SOLUTION KEY: Size-dependent hole g-factor of a lead-halide perovskite nanocrystal

QUESTION

In a lead-halide perovskite model with an s-like valence band and a p-like conduction band of edge J = 1/2, the denominator rule gives the g-factors of confined carriers as

g_e = −2/3 + 2E_p/[3(E_g + ε_e)] + δ_r
g_h = 2 − (2E_p/3)·[1/(E_g + ε) − 1/(E_g + Δ + ε)]

Here ε_e and ε are the quantisation energies of electron and hole, E_g is the bulk gap, Δ the spin-orbit splitting of the conduction band, E_p the Kane energy and δ_r a fixed remote-band term. As ε_e and ε grow, the rule lowers g_e and raises g_h.

The hole formula assumes that the confined hole state is purely s-like. (a) Show where this assumption enters. (b) Drop it and find g_h. (c) Extract the first correction in ε. (d) Evaluate it for a model nanocrystal of the FAPbBr₃ kind.

PREMISES AND CONVENTIONS

Energies are those of valence electrons, measured from the bulk valence edge. The hole ground level lies at E = −ε with ε > 0. Its Zeeman shift is ½ g_h μ_B B σ, with σ = ±1. Passing to the hole picture reverses both the energy and the spin, so g_h keeps its value and sign.

The electron charge is −e, the free-spin g-factor is set to 2, and K = −i∇ + eA/ħ. The model has eight bands: the s-like pair at 0, the J = 1/2 pair at E_g and the J = 3/2 quartet at E_g + Δ. The s and p bands are coupled by P K, with E_p = 2m₀P²/ħ². Free-electron kinetic terms and remote-band terms are dropped. The nanocrystal is a sphere of radius R, and the s-like envelope ψ vanishes at its surface. This makes the normal interband current vanish there. The field B is weak, and terms linear in B are kept.

(a) WHERE THE ASSUMPTION ENTERS [5 marks]

Let φ_j, with j = x, y, z, be the p-like envelopes, each a two-component spinor. The envelope equations are

E ψ = μ_B σ·B ψ + P Σ_j K_j φ_j   (1)
(E − H_p − μ_B σ·B) φ = P K ψ   (2)

The projector on J = 1/2 has the elements Π_jl = σ_jσ_l/3, so H_p = E_g Π + (E_g + Δ)(1 − Π). Define

α = 1/(E_g + ε),  β = 1/(E_g + Δ + ε).

Then (E − H_p)⁻¹ = −[αΠ + β(1 − Π)].

First leave out the spin term in (2). Insert φ into (1) and use (σ·K)² = K² + (e/ħ) σ·B, which follows from K × K = −i(e/ħ)B. The result is

−ε ψ = μ_B σ·B ψ − (P²/3)·[(α + 2β)K² + (α − β)(e/ħ) σ·B] ψ.   (3)

At B = 0 the ground state is ψ ∝ sin(kr)/r with k = π/R, and

ε = (P²k²/3)(α + 2β).   (4)

The term of K² linear in B is proportional to the envelope angular momentum, which vanishes in this state. Since P²e/ħ = E_p μ_B, the coefficient of σ·B in (3) is

μ_B·[1 − (E_p/3)(α − β)].

Setting it equal to ½ g_h μ_B gives the rule,

g_rule = 2 − (2E_p/3)(α − β).

The assumption enters in this last step, in two ways:

1. The coefficient is read as the energy shift, although α and β themselves contain the energy. This amounts to normalising the state with ψ alone.
2. The spin carried by φ was left out of (2).

Both are justified if φ carries no weight. Equation (2) shows that φ is proportional to Kψ, which confinement makes non-zero.

(b) THE ASSUMPTION DROPPED [7 marks]

Write G = (E − H_p)⁻¹. To first order in B, the inverse of the bracket in (2) is G + G μ_B σ·B G. Project (1) on ψ, with ⟨ψ|ψ⟩ = 1. The new term is ⟨φ|μ_B σ·B|φ⟩.

The energy shift δE also changes G. Because dG/dE = −G², this adds −δE⟨φ|φ⟩ to the right-hand side. Moving it to the left gives

δE (1 + w) = ½ g_rule μ_B B σ + ⟨φ|μ_B σ·B|φ⟩,  w = ⟨φ|φ⟩.   (5)

Thus w is the weight of the p-like components relative to the s-like one.

Both averages follow from φ = −P[αΠ + β(1 − Π)]Kψ. For the spherical ground state, products of K_j and K_l average to δ_jl k²/3.

Weight:

w = (P²k²/3)(α² + 2β²) = ε(α² + 2β²)/(α + 2β).   (6)

Spin: write the operator acting on K_l as βδ_jl + cσ_jσ_l with c = (α − β)/3. Using Σ_j σ_jσ_zσ_j = −σ_z, the sum over components is

(3β² + 6βc + c²)σ_z = (α² + 16αβ + 10β²)σ_z/9.

Hence ⟨φ|σ_z|φ⟩ = sσ with

s = ε(α² + 16αβ + 10β²)/[9(α + 2β)].   (7)

Check of (7): for α = β the spin-orbit splitting is absent, and s = w. The p-like components then carry their full spin.

Equation (5) now reads g_h = (g_rule + 2s)/(1 + w). From (6) and (7),

s − w = −8ε(α − β)²/[9(α + 2β)],

and therefore

g_h = 2 − {(2E_p/3)(α − β) + 16ε(α − β)²/[9(α + 2β)]}/(1 + w).   (8)

Within the stated premises, (8) holds to first order in B and to all orders in ε.

(c) THE FIRST CORRECTION [5 marks]

Subtracting the rule from (8) gives

g_h − g_rule = (2s − w g_rule)/(1 + w).

Both s and w start at first order in ε. To that order, α and β may be replaced by α₀ = 1/E_g and β₀ = 1/(E_g + Δ), and g_rule by its bulk value. The first correction is

δg = ε·(α₀ − β₀)/(α₀ + 2β₀)·[(2E_p/3)(α₀² + 2β₀²) − (16/9)(α₀ − β₀)].   (9)

The first term in the bracket comes from normalisation: part of the state has moved out of ψ, which dilutes the negative orbital contribution and raises g_h. The second term comes from spin: spin-orbit coupling makes the p-like components carry less spin than their weight, which lowers g_h.

Compare this with the shift that the rule itself predicts at first order,

g_rule − g_bulk = (2E_p/3)(α₀² − β₀²) ε.   (10)

Both (9) and (10) are linear in ε. The correction therefore changes the leading slope of g_h against ε, and making the nanocrystal larger does not remove it relative to the rule's shift. The ratio of the normalisation part of (9) to (10) is

(α₀² + 2β₀²)/(α₀² + 3α₀β₀ + 2β₀²).

This lies below 1 for finite Δ and tends to 1 as Δ → ∞. In that limit, normalisation alone supplies a shift equal to the rule's own.

The total correction is positive when

E_p > (8/3)(α₀ − β₀)/(α₀² + 2β₀²).   (11)

(d) SIZE IN THE MODEL NANOCRYSTAL [5 marks]

The setting is represented by a spherical model nanocrystal of the FAPbBr₃ kind. Its assumed band parameters are E_g = 2.3 eV, Δ = 1.5 eV and E_p = 12 eV. The numbers below belong to this model and are not measured properties of the compound.

The bulk value is g_bulk = 0.627. The right-hand side of (11) is 1.40 eV, which is below the assumed E_p, so the first correction raises g_h.

For each radius, solve (4) for ε with α and β taken at that ε. Then evaluate the rule, the full expression (8) and the first correction (9).

R (nm) | ε (meV) | g_rule | g_h from (8) | g_h − g_rule | δg from (9)
3 | 153 | 0.7622 | 0.8135 | 0.0512 | 0.0631
4 | 87.7 | 0.7073 | 0.7394 | 0.0321 | 0.0363
6 | 39.6 | 0.6642 | 0.6797 | 0.0155 | 0.0164

At R = 4 nm the p-like components hold a fraction w/(1 + w) = 0.0281 of the state. The rule raises g_h from its bulk value by 0.0803. Dropping the assumption raises it by a further 0.0321, which is 0.400 times the rule's shift.

At first order, the ratio of (9) to (10) is 0.431, independent of radius. At the three radii listed, (9) exceeds the full difference, because the higher orders in ε reduce it.

The rule, the full expression (8) and the rule with the first correction (9) added are compared as functions of ε, with E_g = 2.3 eV, Δ = 1.5 eV and E_p = 12 eV held fixed. All three start from the bulk value, but the full expression rises more steeply than the rule from the outset. Adding the first correction reproduces this initial slope and then overshoots the full expression as ε grows.

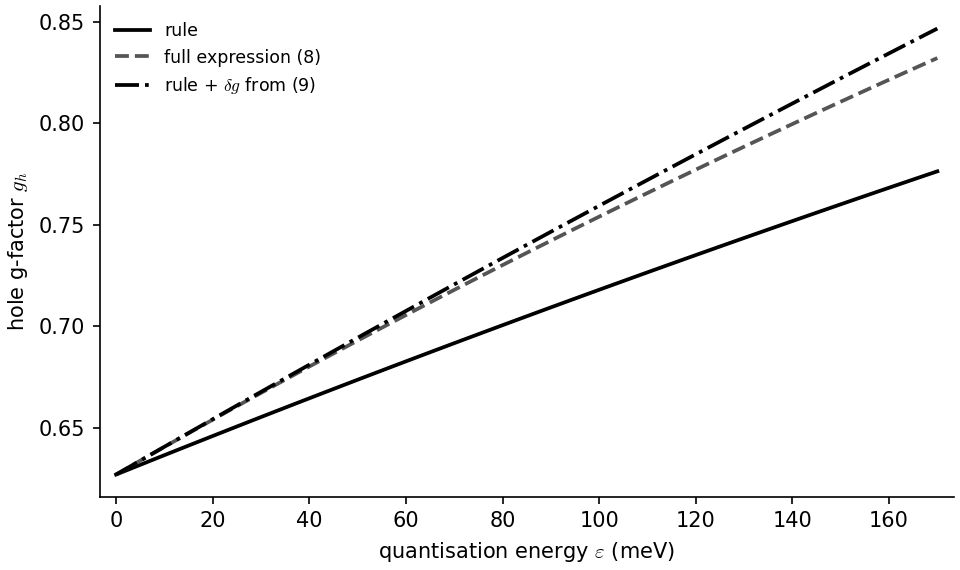

ANSWER

The denominator rule for g_h assumes a purely s-like hole state. Removing that assumption adds the correction (9), which is linear in ε like the rule's own shift. In the model nanocrystal of radius 4 nm, the first correction is δg = 0.0363, and the full expression gives g_h = 0.7394 in place of 0.7073.